Dear colleague,

An energy curve computed in two basis sets gives you two routes to an extrapolated bond length. You can extrapolate the curve and look for its minimum, or you can find the minimum of each curve and extrapolate the two lengths. The nine problems below derive the difference between the routes and evaluate it for a model of the LiH molecule.

My conventions are these. $E_n(R)$ is the Born–Oppenheimer energy of a diatomic molecule at the internuclear distance $R$, computed with one method in a basis set whose size is labelled by the cardinal number $n$. We have two sets, $n=Y$ and $n=X$, with $0<Y<X$. For any quantity $q$, I write $\Delta q=q_X-q_Y$, larger set minus smaller. A prime means $d/dR$, and all curves are taken to be smooth. Each curve has a minimum at $R_n$, with the force constant $k_n=E_n''(R_n)>0$.

### Problem 1. The linear rule

Assume that the energy approaches its basis-set limit as

$$E_n(R)=E_\infty(R)+A(R)\,n^{-p},$$

where $A$ does not depend on $n$ and $p>0$ is a fixed exponent. Express $E_\infty$ through $E_X$ and $E_Y$. What happens to a contribution that the two curves share?

**Solution.** Subtracting the two equations gives $\Delta E=A\,(X^{-p}-Y^{-p})$. Solve this for $A$ and insert it in $E_\infty=E_Y-AY^{-p}$:

$$E_\infty=E_Y+F\,\Delta E=F E_X-(F-1)E_Y,\qquad F=\frac{X^p}{X^p-Y^p}. \tag{1}$$

Since $0<Y^p<X^p$, the factor $F$ exceeds 1, and the smaller basis enters with a negative weight. For all numbers in this letter I take $Y$ = 3, $X$ = 4 and the assumed exponent $p$ = 3, so that $F$ = 1.7297.

The weights $F$ and $-(F-1)$ add up to 1, so a contribution common to both curves passes through the rule unchanged. You may therefore build both curves from one and the same Hartree–Fock curve plus the correlation energy in basis $n$. The assumed power law then concerns the correlation energy.

From here on, $E_\infty$ denotes the result of rule (1). It is the basis-set limit when the power law holds. The algebra that follows needs no more than a constant $F>1$.

### Problem 2. Gradients and field derivatives

Let the energies depend also on a uniform electric field $\mathcal E$ along the bond. Show that rule (1) commutes with derivatives with respect to $R$ and $\mathcal E$. What changes if $F$ is adjusted separately at each geometry?

**Solution.** Differentiation is linear, and $F$ depends on neither variable. For any orders $i$ and $j$,

$$\frac{\partial^{i+j}E_\infty}{\partial R^i\,\partial\mathcal E^j}=F\,\frac{\partial^{i+j}E_X}{\partial R^i\,\partial\mathcal E^j}-(F-1)\,\frac{\partial^{i+j}E_Y}{\partial R^i\,\partial\mathcal E^j}. \tag{2}$$

All three derivatives are taken at the same $R$ and $\mathcal E$. Those on the right are full derivatives of the computed energies, including the motion of the basis functions with the nuclei.

The extrapolated gradient is thus the gradient of the extrapolated energy. The same holds for the curvature $E''$, the dipole moment $-\partial E/\partial\mathcal E$, the polarizability $-\partial^2E/\partial\mathcal E^2$ and the dipole derivative $-\partial^2E/\partial R\,\partial\mathcal E$. The argument applies unchanged to each nuclear coordinate of a larger molecule.

If $F$ depends on $R$, the product rule gives

$$E_\infty'=E_Y'+F\,\Delta E'+F'\,\Delta E.$$

Extrapolating the two gradients with the local value of $F$ then misses the term $F'\Delta E$. In the remaining problems $F$ is constant and the field is zero.

### Problem 3. The minimum of the extrapolated curve

Take two harmonic curves,

$$E_n(R)=e_n+\tfrac12k_n(R-R_n)^2,$$

with constants $e_n$. Find the curvature of $E_\infty$, the condition for a minimum, and the position $R_{\mathrm s}$ of that minimum. The subscript stands for the surface route.

**Solution.** By (2) the gradient is

$$E_\infty'(R)=Fk_X(R-R_X)-(F-1)k_Y(R-R_Y). \tag{3}$$

It is linear in $R$, so $E_\infty$ has the constant curvature

$$k_\infty=Fk_X-(F-1)k_Y=k_Y+F\,\Delta k. \tag{4}$$

An isolated minimum exists if and only if $k_\infty>0$, that is, if

$$\frac{k_X}{k_Y}>1-\frac1F=\left(\frac YX\right)^p.$$

For our pair of basis sets this threshold is 0.422. Below it, the negative weight turns two upward parabolas into a downward one. I assume $k_\infty>0$ from now on.

With $R-R_X=(R-R_Y)-\Delta R$, equation (3) becomes $E_\infty'=k_\infty(R-R_Y)-Fk_X\Delta R$. It vanishes at

$$R_{\mathrm s}=R_Y+F\,\frac{k_X}{k_\infty}\,\Delta R=\frac{Fk_XR_X-(F-1)k_YR_Y}{k_\infty}. \tag{5}$$

The last form shows what is extrapolated linearly: the two coefficients $k_n$ and $k_nR_n$ of the gradient. The bond length is the quotient of the two extrapolated coefficients.

### Problem 4. The difference between the routes

The direct route applies the rule to the bond lengths themselves:

$$R_{\mathrm d}=R_Y+F\,\Delta R. \tag{6}$$

For the harmonic curves, find $\delta=R_{\mathrm s}-R_{\mathrm d}$, its sign, and its order in the changes between the basis sets.

**Solution.** Subtract (6) from (5):

$$\delta=F\,\Delta R\,\frac{k_X-k_\infty}{k_\infty}.$$

By (4), $k_X-k_\infty=\Delta k-F\Delta k=-(F-1)\Delta k$. Hence

$$\boxed{\;\delta=-F(F-1)\,\frac{(k_X-k_Y)(R_X-R_Y)}{k_\infty}\;} \tag{7}$$

for two harmonic curves, a constant $F$ and $k_\infty>0$.

You can reach the same result through the gradient. At $R_{\mathrm d}$ the displacements from the two minima are $(F-1)\Delta R$ for basis $X$ and $F\Delta R$ for basis $Y$, so (3) gives

$$E_\infty'(R_{\mathrm d})=F(F-1)\,\Delta k\,\Delta R.$$

One Newton step, $-E_\infty'(R_{\mathrm d})/k_\infty$, reaches the minimum of a parabola and reproduces (7). This derivation carries over to several internal coordinates $\mathbf R$ with Hessian matrices $K_n$. If $K_\infty=K_Y+F\Delta K$ is positive definite, then $\boldsymbol\delta=-F(F-1)K_\infty^{-1}\,\Delta K\,\Delta\mathbf R$.

For the diatomic molecule, the routes agree if the two force constants or the two bond lengths are equal. Otherwise $\delta$ has the sign opposite to that of $\Delta k\,\Delta R$. If the larger basis shortens and stiffens the bond, the surface route gives the longer bond.

To find the order, multiply both $\Delta k$ and $\Delta R$ by a factor $\lambda$ at fixed $k_Y$:

$$\delta=-F(F-1)\,\frac{\lambda^2\,\Delta k\,\Delta R}{k_Y+F\lambda\,\Delta k}.$$

As $\lambda\to0$, the difference between the routes is of second order, whereas the extrapolation step $R_{\mathrm d}-R_X=(F-1)\lambda\,\Delta R$ is of first order. A nonzero $\delta$ is consistent with (2), because (2) combines derivatives at one geometry and (6) combines information from two.

### Problem 5. A tolerance for the direct route

Suppose that you accept the direct route when $|\delta|$ is at most a fraction $\eta<1$ of the step $|R_{\mathrm d}-R_X|$. Which changes of the force constant meet this demand?

Apply the criterion with $\eta$ = 0.1 to a harmonic model of the process gas HCl. Its assumed parameters are $R_Y$ = 1.280 Å, $R_X$ = 1.275 Å, $k_Y$ = 530 N/m and $k_X$ = 520 N/m.

**Solution.** For $\Delta R\neq0$, divide (7) by $(F-1)\Delta R$:

$$\frac{\delta}{R_{\mathrm d}-R_X}=-\frac{F\Delta k}{k_\infty}=-\frac{u}{1+u},\qquad u=\frac{F\Delta k}{k_Y}. \tag{8}$$

The bond lengths have dropped out. The condition $k_\infty>0$ means $u>-1$, and there $u/(1+u)$ increases with $u$. It equals $-\eta$ at $u=-\eta/(1+\eta)$ and $+\eta$ at $u=\eta/(1-\eta)$. Your demand is therefore

$$-\frac{\eta}{F(1+\eta)}\le\frac{\Delta k}{k_Y}\le\frac{\eta}{F(1-\eta)}.$$

With our numbers, the relative change of the force constant must lie between −5.26 % and 6.42 %. In the HCl model it is −1.89 %, inside this window. The direct route gives 1.27135 Å and the surface route 1.27123 Å, so that $\delta$ = −1.23 × 10⁻⁴ Å. The sign is negative because the larger basis both shortens and softens the bond of this model.

### Problem 6. Curves of any shape

Drop the harmonic premise. Write $E_Y=U$ and $\Delta E=\lambda V$, where $U(R)$ and $V(R)$ are fixed smooth functions and $\lambda$ measures the basis change. Show that the two routes agree through first order in $\lambda$ for any property that depends smoothly on the curve.

**Solution.** Consider the family of curves

$$W_t(R)=U(R)+t\,V(R).$$

It contains all three of our curves: $W_0=E_Y$, $W_\lambda=E_X$ and, by (1), $W_{F\lambda}=E_\infty$. Since $U''(R_Y)=k_Y>0$, the implicit function theorem provides a local minimum $\rho(t)$ that moves smoothly with $t$ in an interval around zero. I assume that this interval contains $F\lambda$.

Let $P(t)$ be a smooth property of $W_t$, such as the position of this minimum or the curvature there. The two routes give

$$P_{\mathrm s}=P(F\lambda),\qquad P_{\mathrm d}=P(0)+F\,[P(\lambda)-P(0)].$$

Let dots denote derivatives with respect to $t$ at $t=0$, and insert the Taylor expansion $P(t)=P(0)+\dot P\,t+\tfrac12\ddot P\,t^2+O(t^3)$. Both routes have the constant term $P(0)$ and the linear term $F\lambda\dot P$. The quadratic terms are $\tfrac12F^2\lambda^2\ddot P$ and $\tfrac12F\lambda^2\ddot P$, which leaves

$$P_{\mathrm s}-P_{\mathrm d}=\tfrac12F(F-1)\,\lambda^2\,\ddot P+O(\lambda^3). \tag{9}$$

The factor $F(F-1)$ and the absence of a first-order term in (7) thus follow from the linearity of the rule, whatever the shape of the curves.

### Problem 7. Anharmonic bond length and force constant

Let $g=U'''(R_Y)$ be the cubic force constant. Find $\delta$ through second order. Then compare the force constant of the extrapolated curve, $k_{\mathrm s}=E_\infty''(R_{\mathrm s})$, with two estimates: $k_\infty$ from (4), and the extrapolated curvature at the fixed geometry $R_X$.

**Solution.** The minimum of $W_t$ and the curvature $\kappa(t)$ there satisfy

$$U'(\rho)+tV'(\rho)=0,\qquad \kappa=U''(\rho)+tV''(\rho).$$

Differentiating the first equation with respect to $t$ gives $\kappa\,d\rho/dt+V'(\rho)=0$. Differentiate this once more, differentiate the second equation once, and set $t=0$:

$$k_Y\ddot\rho+\dot\kappa\dot\rho+V''\dot\rho=0,\qquad \dot\kappa=g\dot\rho+V''.$$

Eliminating $V''$, which is taken at $R_Y$, yields

$$\ddot\rho=-\frac{2\dot\kappa\dot\rho-g\dot\rho^2}{k_Y}.$$

Now use (9) with $P=\rho$, together with $\Delta R=\lambda\dot\rho+O(\lambda^2)$ and $\Delta k=\lambda\dot\kappa+O(\lambda^2)$. Replacing $k_Y$ by $k_\infty$ in the denominator changes the result at third order, so

$$\delta=-\frac{F(F-1)}{k_\infty}\left[\Delta k\,\Delta R-\tfrac12g\,(\Delta R)^2\right]+O(\lambda^3). \tag{10}$$

For $g=0$ the leading term is (7). The cubic contribution is of the same order in $\lambda$ as the harmonic one, so you need both to obtain the leading term for an anharmonic bond.

For the force constant, (9) with $P=\kappa$ gives $k_{\mathrm s}-k_\infty=O(\lambda^2)$. Here $k_\infty$ is built from curvatures that are each taken at the minimum of their own curve.

At the fixed geometry $R_X$, equation (2) delivers $E_\infty''(R_X)$. Expand this about $R_{\mathrm s}$, using $E_\infty'''(R_{\mathrm s})=g+O(\lambda)$ and $R_X-R_{\mathrm s}=-(F-1)\Delta R+O(\lambda^2)$:

$$E_\infty''(R_X)-k_{\mathrm s}=-(F-1)\,g\,\Delta R+O(\lambda^2). \tag{11}$$

This estimate of the force constant is off at first order, because the curvature is evaluated away from the extrapolated minimum.

### Problem 8. A harmonic model of LiH

Model the LiH molecule by two harmonic curves with the assumed parameters $R_Y$ = 1.61 Å, $R_X$ = 1.60 Å, $k_Y$ = 100 N/m and $k_X$ = 104 N/m. All results of this problem and the next belong to the model. Find the extrapolated force constant and the bond length by both routes.

**Solution.** The basis changes are $\Delta R$ = −0.010 Å and $\Delta k$ = 4.0 N/m. Equation (4) gives $k_\infty$ = 106.92 N/m. This is positive, so the extrapolated curve has a minimum.

The direct route (6) gives $R_{\mathrm d}$ = 1.59270 Å, and the surface route (5) gives $R_{\mathrm s}$ = 1.59317 Å. With $F(F-1)$ = 1.262, equation (7) gives their difference as $\delta$ = 4.72 × 10⁻⁴ Å. It is positive, as Problem 4 requires for a bond that the larger basis shortens and stiffens. By (8), its magnitude is 6.47 % of the extrapolation step, which meets the tolerance of Problem 5.

### Problem 9. Bond length and force constant of an anharmonic LiH model

Keep the four parameters of Problem 8, but use Morse curves with a common assumed well depth $D$ = 2.5 eV:

$$E_n(R)=e_n+D\,(1-z_n)^2,\qquad z_n=e^{-a_n(R-R_n)}.$$

Find the minimum of the extrapolated curve and the force constant there, and check (10) and (11). Convert the results into the equilibrium rotational constant and the harmonic wavenumber,

$$B_e=\frac{\hbar}{4\pi c\,m R^2},\qquad \tilde\nu_e=\frac1{2\pi c}\sqrt{\frac km}.$$

Here $c$ is the speed of light and $m$ is the reduced mass of atoms with the given masses 7.016 amu and 1.008 amu.

**Solution.** Since $z_n'=-a_nz_n$, the derivatives of a Morse curve are

$$E_n'=\frac{k_n}{a_n}\,z_n(1-z_n),\qquad E_n''=k_n\,z_n(2z_n-1),\qquad k_n=2Da_n^2.$$

The last relation fixes $a_Y$ = 1.117 Å⁻¹ and $a_X$ = 1.139 Å⁻¹. One more derivative, taken at $z_Y=1$, gives $g=-3a_Yk_Y$ = −3.35 × 10¹² N/m².

By (2), the extrapolated gradient vanishes where

$$F\,\frac{k_X}{a_X}\,z_X(1-z_X)=(F-1)\,\frac{k_Y}{a_Y}\,z_Y(1-z_Y).$$

The numerical root next to $R_{\mathrm d}$ is $R_{\mathrm s}$ = 1.59298 Å, so that $\delta$ = 2.79 × 10⁻⁴ Å. Equation (10) predicts 2.74 × 10⁻⁴ Å, which differs from this value by 1.5 %. The harmonic value of Problem 8 is larger: with $g<0$ and $\Delta k\,\Delta R<0$, the two terms in the bracket of (10) have opposite signs.

The plot below shows $\delta$ as $k_X$ varies, with $k_Y$ = 100 N/m, $D$ = 2.5 eV and both bond lengths held fixed. The harmonic result (7) changes sign at $k_X=k_Y$, whereas the cubic term lowers the Morse result and moves its zero to about $\Delta k=\tfrac12g\,\Delta R$ = 1.7 N/m. Equation (10) follows the numerical Morse result closely over the whole range.

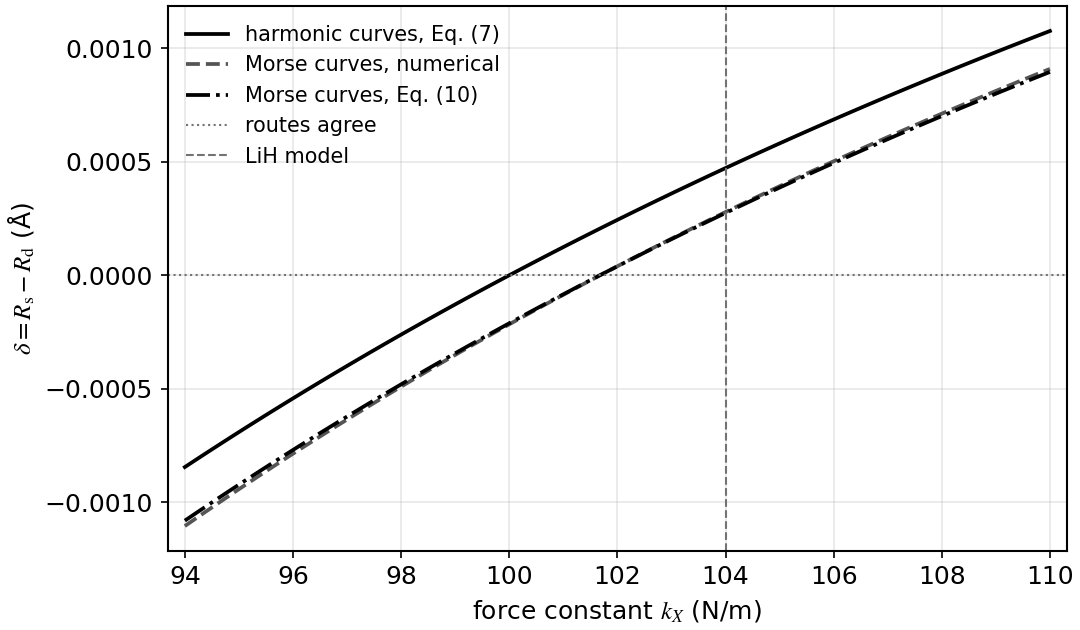

To check the order, halve the difference between the two Morse curves by replacing $E_X$ with $E_Y+\tfrac12\Delta E$, and repeat both routes. The difference $\delta$ falls by a factor of 3.95, close to the factor 4 of a purely quadratic dependence.

The curvature at the extrapolated minimum is $k_{\mathrm s}$ = 107.02 N/m, which exceeds $k_\infty$ by 0.10 N/m. Extrapolating the curvatures at the fixed geometry $R_X$ gives 104.44 N/m instead. That value deviates from $k_{\mathrm s}$ by −2.58 N/m, and the first-order term of (11) accounts for −2.45 N/m of the deviation.

The reduced mass is $m$ = 0.8814 amu. In each row of the table, $B_e$ and $\tilde\nu_e$ are computed from the length and the force constant of that row.

| Source of $R$ and $k$ | $R$ (Å) | $k$ (N/m) | $B_e$ (cm⁻¹) | $\tilde\nu_e$ (cm⁻¹) |
|---|---|---|---|---|
| Basis $Y$ | 1.61000 | 100.00 | 7.3788 | 1387.7 |
| Basis $X$ | 1.60000 | 104.00 | 7.4713 | 1415.2 |
| Direct route | 1.59270 | 106.92 | 7.5399 | 1434.9 |
| Surface route, harmonic | 1.59317 | 106.92 | 7.5355 | 1434.9 |
| Surface route, Morse | 1.59298 | 107.02 | 7.5373 | 1435.6 |

For the Morse model of LiH, going from the direct route to the surface route changes your rotational constant by −0.0026 cm⁻¹ and your harmonic wavenumber by 0.67 cm⁻¹. Each shift is less than a twentieth of the corresponding step from basis $X$ to the direct result. If you extrapolate the force constants taken at the two separate minima, you come more than ten times closer to $k_{\mathrm s}$ than if you extrapolate the curvatures at $R_X$.

With best regards